Logarithmic sum rule and broadband bound for aperiodic multilayers

The result. A lossless stack fills 0 < z < L and has coupling κ(z). Write K = ∫[0,L] |κ|² dz, where ∫[p,q] denotes the integral from p to q. In the coupled-wave model, with δ running over the whole real line,

∫ −ln(1 − R) dδ = πK,

and the mean of R over a detuning band of total width B obeys

mean R ≤ 1 − exp(−πK/B).

The comments below supply the steps.

1. Beside "detuning δ and coupling κ"

Take normal incidence, vacuum wave number k and time factor e^(−iωt). The permittivity is real:

ε(z) = n̄² + ε₁(z) e^(2iqz) + ε₁*(z) e^(−2iqz) + higher harmonics.

Here q is a fixed reference wave number and ε₁ varies slowly. Insert E = a e^(iqz) + b e^(−iqz) into E″ + k²εE = 0. The model drops a″, b″ and all terms whose phase matches neither e^(iqz) nor e^(−iqz). It also replaces kn̄ + q by 2q, and k by q/n̄ in the coupling. This leaves

a′ = iδa + iκb,  b′ = −iδb − iκ*a,
δ = kn̄ − q,  κ = qε₁/(2n̄²).

These equations, with κ independent of δ, are the premise for every real δ. The outer media are matched to n̄ and no wave enters from behind, so b(L) = 0 and R = |b(0)/a(0)|². Let κ be piecewise continuously differentiable, with finitely many jumps and bounded derivative. Its phase may vary with depth, which describes a drifting period.

2. Beside "R follows from one function"

Set a = u e^(iδz) and b = v e^(−iδz), normalised by u(L) = 1, v(L) = 0. Then

u′ = iκv e^(−2iδz),  v′ = −iκ*u e^(2iδz).

Define A(δ) = u(0) = a(0). For real δ the equations give (|a|² − |b|²)′ = 0, and |a(L)| = 1. Hence |A|² − |b(0)|² = 1. Division by |A|² gives

1 − R = 1/|A|²,  −ln(1 − R) = 2 ln|A| ≥ 0.

3. Beside "A is analytic"

Integrate the equation for v from z to L and insert it into that for u:

u(z) = 1 + ∫[z,L] κ(y) G(y) dy,
G(y) = ∫[y,L] κ*(s) u(s) e^(2iδ(s−y)) ds.

Iteration gives a series whose terms are entire in δ. It converges uniformly on bounded sets of δ, because its nth term contains 2n ordered integrations and so carries a factor 1/(2n)!. Thus u and A are entire.

For Im δ ≥ 0 the exponential has modulus at most 1, since s ≥ y. With Q = ∫[0,L] |κ| dz the series then gives |u| ≤ cosh Q, for all such δ at once.

4. Beside "ln A is analytic too"

The logarithm needs A ≠ 0. Let η = Im δ ≥ 0. The coupled equations give

(|a|² − |b|²)′ = −2η(|a|² + |b|²),

because the coupling terms cancel in the difference. Integration over the stack yields

|A|² = |b(0)|² + |a(L)|² + 2η ∫[0,L] (|a|² + |b|²) dz.

Since a(L) = e^(iδL) ≠ 0, the right side is positive. So A has no zero in the closed upper half-plane, and ln A has an analytic branch there.

5. Beside "A tends to 1, with a 1/δ term"

The coefficient of 1/δ fixes the sum rule, and the remainder must be small in every direction of the upper half-plane.

First pass. By comment 3, u and G are bounded, and so is u′ = −κG. Integrating G by parts on each smooth piece of κ gives G = O(1/|δ|), uniformly in y. Therefore u − 1 and u′ are also O(1/|δ|).

Second pass. Replace u by 1 inside G. The part removed contains u − 1, and the same integration by parts makes it O(1/|δ|²). Hence

A = 1 + J + O(1/|δ|²),
J = ∫[0,L] dy κ(y) ∫[y,L] ds κ*(s) e^(2iδ(s−y)).

Let Δⱼ be the jump of κ* at sⱼ, with the drop to zero at L counted as a jump. The inner integral equals

(i/2δ) { κ*(y) + Σ Δⱼ e^(2iδ(sⱼ−y)) + ∫[y,L] (κ*)′(s) e^(2iδ(s−y)) ds },

where the sum runs over sⱼ > y. After multiplication by κ(y) and integration over y, the first term gives iK/(2δ). Each other term contains an integral ∫[0,s] κ(y) e^(2iδ(s−y)) dy, which is O(1/|δ|) by parts in y. With the prefactor, these terms are O(1/|δ|²). So

A = 1 + iK/(2δ) + O(1/|δ|²).

Choose the branch with ln A → 0 at infinity. Then ln A = iK/(2δ) + O(1/|δ|²).

6. Beside "closing the contour"

By Cauchy's theorem, the integral of ln A from −X to X plus that over the upper semicircle from X back to −X vanishes. On the semicircle δ = X e^(it), dδ = iδ dt, and

∫ (iK/2δ) dδ = ∫[0,π] (iK/2) i dt = −πK/2.

The remainder contributes at most a constant times 1/X. As X → ∞, the integral of ln A along the real line, taken between symmetric limits, is πK/2. For real δ the term iK/(2δ) is imaginary, so ln|A| = O(1/δ²) at large |δ| and its integral converges absolutely. Twice the real part gives

∫ −ln(1 − R) dδ = 2 ∫ ln|A| dδ = πK.

The phase of κ has dropped out: a change of the phase profile at fixed |κ(z)| can move the area along the detuning axis but leaves its total unchanged.

7. Beside "hence the mean reflectance is bounded"

Put g = −ln(1 − R), so R = 1 − e^(−g), and let m be the mean of g over the band. The function 1 − e^(−g) is concave and lies nowhere above its tangent at m:

1 − e^(−g) ≤ 1 − e^(−m) + e^(−m)(g − m).

Averaging removes the last term, so mean R ≤ 1 − e^(−m). Since g ≥ 0 outside the band, the sum rule gives Bm ≤ πK. The bound follows.

For K > 0 and finite B it is strict. The function b(0) = v(0) is entire in δ. It is not identically zero, since otherwise R = 0 everywhere and the sum rule would give K = 0. Its zeros are therefore isolated, some area lies outside the band, and Bm < πK.

A flat top R = R₀ across the band thus requires

K > −(B/π) ln(1 − R₀).

8. Beside "a constant κ, for comparison"

Write the coupled equations as a column equation with matrix N. For constant κ, N² = γ² times the unit matrix, with γ² = |κ|² − δ². Hence exp(−NL) = cosh γL − N sinh(γL)/γ. Its upper left entry has squared modulus |A|², so

1/(1 − R) = 1 + |κ|² sinh²(γL)/γ².

9. Beside "a flat top near 11.3 nm"

Consider a lossless model of a Mo/Be mirror. Its permittivity step Δε = 0.1 and mean index n̄ = 0.97, constant over the band, are assumed parameters, so the results belong to the model and not to the two materials.

Each bilayer has equal halves. The first harmonic of this square profile has |ε₁| = Δε/π, and a drifting period enters through the phase of ε₁. With q = 2πn̄/λ₀ and λ₀ = 11.3 nm,

|κ| = Δε/(n̄λ₀) = 0.00912 nm⁻¹.

Let the total depth be 20 reference periods λ₀/(2n̄), so L = 116 nm and K = |κ|²L = 0.00970 nm⁻¹. The desired band runs from λ₁ = 11.15 nm to λ₂ = 11.45 nm. In detuning its width is

B = 2πn̄(1/λ₁ − 1/λ₂) = 0.0143 nm⁻¹.

The bound limits the mean R over this detuning band to less than 0.881, whatever the phase profile of κ. With constant κ, the formula of comment 8 gives a band mean of 0.601, which lies below this ceiling.

For a flat top R₀ = 0.7 over the same band, the condition of comment 7 requires a depth greater than −B ln(1 − R₀)/(π|κ|²), which is 11.3 reference periods.

Beside "hence the mean reflectance is bounded", the plot shows the ceiling 1 − exp(−πK/B) and the band mean for constant κ against the total depth, with Δε = 0.1, n̄ = 0.97, λ₀ = 11.3 nm and the band from 11.15 nm to 11.45 nm held fixed. The constant-κ curve stays below the ceiling over the plotted range. The ceiling reaches R₀ = 0.7 at 11.3 reference periods, while the stack with constant κ needs a greater depth for the same mean.

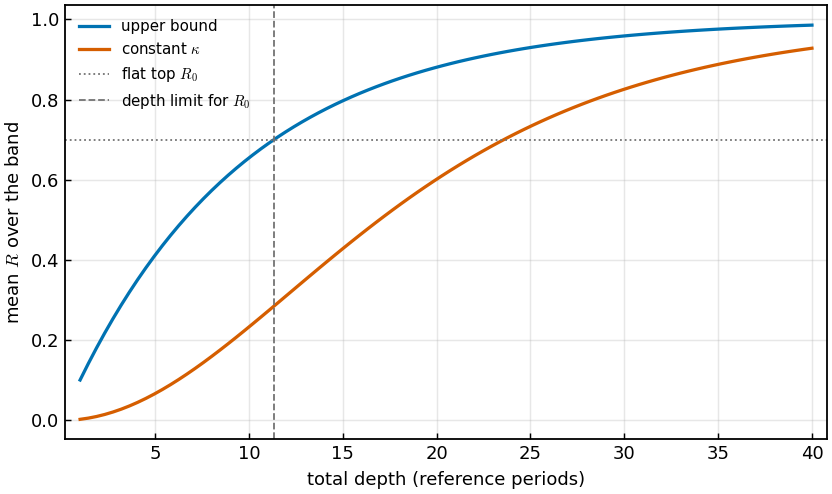

